\section{Derjaguin approximation for curved surfaces}
\label{app:derjaguin}

\subsection{Premises and conventions}

Two smooth convex bodies face each other across a liquid. Their points of closest approach are a distance $h$ apart, and the $z$ axis joins these points. A positive force $F=-dU/dh$ is repulsive, and the interaction free energy $U$ vanishes at infinite separation. The derivation rests on three premises.

\begin{enumerate}
\item Two parallel plates of the same materials at separation $H$ have the interaction free energy $W(H)$ per unit area, with $HW(H)\to0$ as $H\to\infty$. The corresponding pressure is $P(H)=-dW/dH$.
\item Each element $dx\,dy$ of the projected area contributes as if it belonged to parallel plates at the local separation $H(x,y)$.
\item The gap $h$ and the decay length of $W$ are much smaller than the radii of curvature.
\end{enumerate}

Write $H(x,y)=h+D(x,y)$, where $D$ depends on the shapes alone and $D(0,0)=0$. Premise 2 gives
\begin{equation}
U(h)=\int W(h+D)\,dx\,dy,\qquad
F(h)=\int P(h+D)\,dx\,dy .
\label{eq:super}
\end{equation}

\subsection{Reduction to the plate energy}

Let $S(s)$ be the projected area on which $D<s$, and let $a(s)=dS/ds$. Collecting elements of equal separation turns Eq.~(\ref{eq:super}) into
\begin{equation}
F(h)=\int P(h+s)\,a(s)\,ds .
\label{eq:level}
\end{equation}
Near the point of closest approach $D$ is a positive quadratic form. Along its principal axes $u$ and $v$,
\begin{equation}
D=\frac{1}{2}\left(\lambda_1u^2+\lambda_2v^2\right),\qquad \lambda_1,\lambda_2>0 .
\label{eq:quadratic}
\end{equation}
The region $D<s$ is an ellipse with semi-axes $\sqrt{2s/\lambda_1}$ and $\sqrt{2s/\lambda_2}$, so that
\begin{equation}
S(s)=\frac{2\pi s}{\sqrt{\lambda_1\lambda_2}},\qquad
a(s)=2\pi R_{\mathrm{eff}},\qquad
R_{\mathrm{eff}}=\frac{1}{\sqrt{\lambda_1\lambda_2}} .
\label{eq:reff}
\end{equation}
By premise 3 this constant $a$ is used in Eq.~(\ref{eq:level}) and the upper limit is moved to infinity. Since $P=-dW/dH$ and $W(\infty)=0$,
\begin{equation}
F(h)=2\pi R_{\mathrm{eff}}\int_0^\infty P(h+s)\,ds
=2\pi R_{\mathrm{eff}}\,W(h) .
\label{eq:derjaguin}
\end{equation}
When $W$ is integrable at large $H$, integrating the force from $h$ to infinity gives
\begin{equation}
U(h)=2\pi R_{\mathrm{eff}}\,J(h),\qquad J(h)=\int_h^\infty W(H)\,dH .
\label{eq:energy}
\end{equation}

\subsection{Effective radii}

A sphere of radius $R_i$ recedes from its tangent plane by $(x^2+y^2)/(2R_i)$ to second order. For two spheres the two heights add, so $\lambda_1=\lambda_2=1/R_1+1/R_2$ and
\begin{equation}
R_{\mathrm{eff}}=\frac{R_1R_2}{R_1+R_2}\qquad\mbox{(two spheres)} .
\end{equation}
The limit $R_2\to\infty$ gives $R_{\mathrm{eff}}=R_1$ for a sphere and a plate. For two cylinders with perpendicular axes, one recedes by $x^2/(2R_1)$ and the other by $y^2/(2R_2)$. Hence $\lambda_1=1/R_1$, $\lambda_2=1/R_2$ and
\begin{equation}
R_{\mathrm{eff}}=\sqrt{R_1R_2}\qquad\mbox{(crossed cylinders)} .
\end{equation}

\subsection{Two contributions to the plate energy}

\paragraph{Dispersion attraction.}
For nonretarded attraction between half-spaces, take $W_{\mathrm{d}}=-A/(12\pi H^2)$ with a constant Hamaker coefficient $A>0$. Then $J_{\mathrm{d}}=-A/(12\pi h)$, and Eqs.~(\ref{eq:derjaguin}) and (\ref{eq:energy}) give
\begin{equation}
F_{\mathrm{d}}=-\frac{AR_{\mathrm{eff}}}{6h^2},\qquad
U_{\mathrm{d}}=-\frac{AR_{\mathrm{eff}}}{6h} .
\label{eq:vdw}
\end{equation}

\paragraph{Double-layer repulsion.}
The liquid is a 1:1 electrolyte of permittivity $\varepsilon$, in equilibrium with a reservoir that holds $n_0$ ions of each sign per unit volume. Both plates are kept at the potential $\psi_0$, with $e|\psi_0|/(k_{\mathrm{B}}T)$ small enough to linearise the Poisson--Boltzmann equation. With $z$ measured from the midplane,
\begin{equation}
\frac{d^2\psi}{dz^2}=\kappa^2\psi,\qquad
\kappa^2=\frac{2n_0e^2}{\varepsilon k_{\mathrm{B}}T},\qquad
\psi=\psi_0\,\frac{\cosh\kappa z}{\cosh(\kappa H/2)} .
\label{eq:pb}
\end{equation}
The net pressure is the excess osmotic pressure minus the Maxwell tension $\varepsilon(d\psi/dz)^2/2$. Mechanical equilibrium makes it independent of $z$. At the midplane the field vanishes, and to second order in the potential
\begin{equation}
P_{\mathrm{e}}=2n_0k_{\mathrm{B}}T\left[\cosh\frac{e\psi(0)}{k_{\mathrm{B}}T}-1\right]
\simeq\frac{\varepsilon\kappa^2\psi(0)^2}{2}
=\frac{\varepsilon\kappa^2\psi_0^2}{2\cosh^2(\kappa H/2)} .
\label{eq:pressure}
\end{equation}
Integrating from $H$ to infinity yields
\begin{equation}
W_{\mathrm{e}}(H)=\varepsilon\kappa\psi_0^2\left[1-\tanh\frac{\kappa H}{2}\right]
=\frac{2\varepsilon\kappa\psi_0^2}{e^{\kappa H}+1} ,
\label{eq:we}
\end{equation}
and a second integration gives
\begin{equation}
J_{\mathrm{e}}(h)=2\varepsilon\psi_0^2\ln\left(1+e^{-\kappa h}\right) .
\label{eq:je}
\end{equation}

\subsection{Shape correction for crossed cylinders}

The circular cross-sections are now kept in full, together with premise 2. The first cylinder recedes by $t=R_1-\sqrt{R_1^2-x^2}$, so $x=\pm\sqrt{2R_1t-t^2}$. The length of $x$ axis per unit $t$, counting both signs, is
\begin{equation}
g_1(t)=\frac{2(R_1-t)}{\sqrt{2R_1t-t^2}}
=\sqrt{\frac{2R_1}{t}}\left[1-\frac{3t}{4R_1}+O\!\left(\frac{t^2}{R_1^2}\right)\right],
\label{eq:g}
\end{equation}
and $g_2$ follows on replacing $R_1$ by $R_2$. The two heights add to $s$, so for $s$ below both radii $a(s)=\int_0^s g_1(t)\,g_2(s-t)\,dt$. The weight $1/\sqrt{t(s-t)}$ has the integral $\pi$ over $0<t<s$ and, by symmetry, the mean $t=s/2$. Therefore
\begin{equation}
a(s)=2\pi\sqrt{R_1R_2}\left[1-\frac{3s}{8}\left(\frac{1}{R_1}+\frac{1}{R_2}\right)+O(s^2)\right].
\label{eq:a}
\end{equation}
Integration by parts gives $\int_0^\infty sP(h+s)\,ds=J(h)$, since $HW\to0$. To first order,
\begin{equation}
F=2\pi\sqrt{R_1R_2}\left[W(h)-\frac{3}{8}\left(\frac{1}{R_1}+\frac{1}{R_2}\right)J(h)\right].
\label{eq:corr}
\end{equation}
For $R_1=R_2=R$ and one contribution of fixed sign, the relative correction is $-3\ell/(4R)$ with the range $\ell=J(h)/W(h)$. Dispersion has $\ell=h$. The double layer has
\begin{equation}
\kappa\ell=\left(1+\frac{1}{q}\right)\ln(1+q),\qquad q=e^{-\kappa h} .
\end{equation}
The derivative of the right-hand side with respect to $q$ is $[q-\ln(1+q)]/q^2>0$, so $\kappa\ell$ lies between $1$ and $2\ln2$.

The terms left out are of higher order for both laws. Let $\delta$ be a fixed fraction of $R$.
\begin{itemize}
\item For dispersion, the $s^2$ term of $a(s)$, integrated up to $\delta$, contributes a relative amount of order $(h/R)^2\ln(R/h)$. Regions with $s>\delta$ contribute a force that stays bounded as $h\to0$, while the leading force grows as $h^{-2}$.
\item For the double layer, the $s^2$ term contributes a relative amount of order $(\kappa R)^{-2}$. Regions with $s>\delta$ contribute at most of order $\kappa R\,e^{-\kappa\delta}$ relative to the leading force.
\end{itemize}

\subsection{Numerical illustration}

Two crossed cylinders of equal radius $R=1$~cm with silicon dioxide surfaces are immersed in aqueous KCl of concentration 1~mol/m$^3$ at 298~K. The gap is $h=10$~nm. The model treats the oxide as thick enough to act as a half-space and adds the dispersion and double-layer energies. Its assumed parameters are a relative permittivity of the solution of 80, a surface potential of 15~mV and a Hamaker coefficient of 60~meV.

Full dissociation, taken as a further premise, makes $n_0$ equal to the Avogadro constant times the concentration. Equation~(\ref{eq:pb}) then gives a Debye length $\kappa^{-1}=9.71$~nm. The reduced potential $e\psi_0/(k_{\mathrm{B}}T)=0.584$ is below one. The plate energies at this gap are
\begin{equation}
W_{\mathrm{e}}=8.64\ \mu\mathrm{J/m^2},\qquad
W_{\mathrm{d}}=-2.55\ \mu\mathrm{J/m^2} .
\end{equation}
With $R_{\mathrm{eff}}=\sqrt{R\cdot R}=R$, Eq.~(\ref{eq:derjaguin}) gives the forces
\begin{equation}
F_{\mathrm{e}}=0.543\ \mu\mathrm{N},\qquad
F_{\mathrm{d}}=-0.160\ \mu\mathrm{N},\qquad
F=0.382\ \mu\mathrm{N} .
\end{equation}
The net force of the model is repulsive. By Eq.~(\ref{eq:corr}), the circular shape of the cross-sections lowers it by 0.885 parts per million.

The gap $h$ is varied in the plot of $F_{\mathrm{e}}$, $F_{\mathrm{d}}$ and their sum $F$ from Eq.~(\ref{eq:derjaguin}), with $R=1$~cm, a KCl concentration of 1~mol/m$^3$, a temperature of 298~K, a relative permittivity of 80, a surface potential of 15~mV and a Hamaker coefficient of 60~meV held fixed. At the smallest gaps shown dispersion dominates and the net force is attractive. As the gap widens, the net force changes sign and passes through a repulsive maximum slightly below the gap of 10~nm used above.

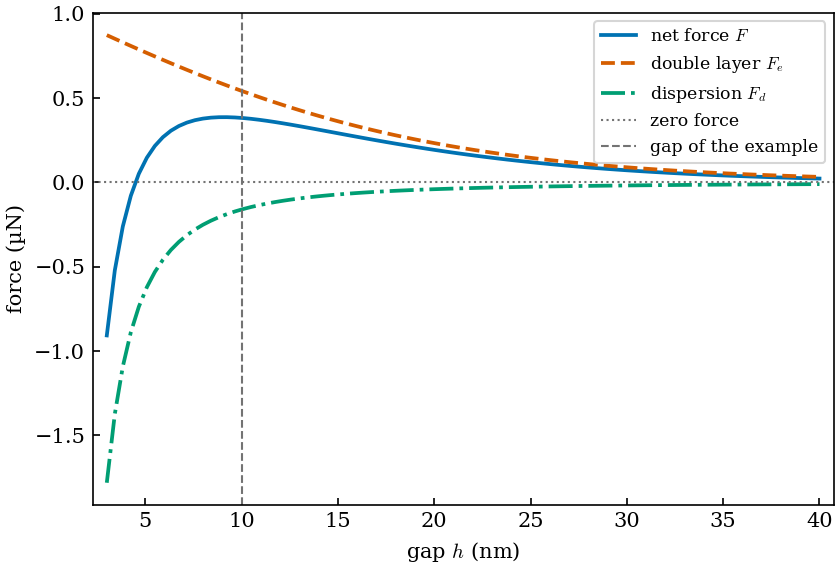

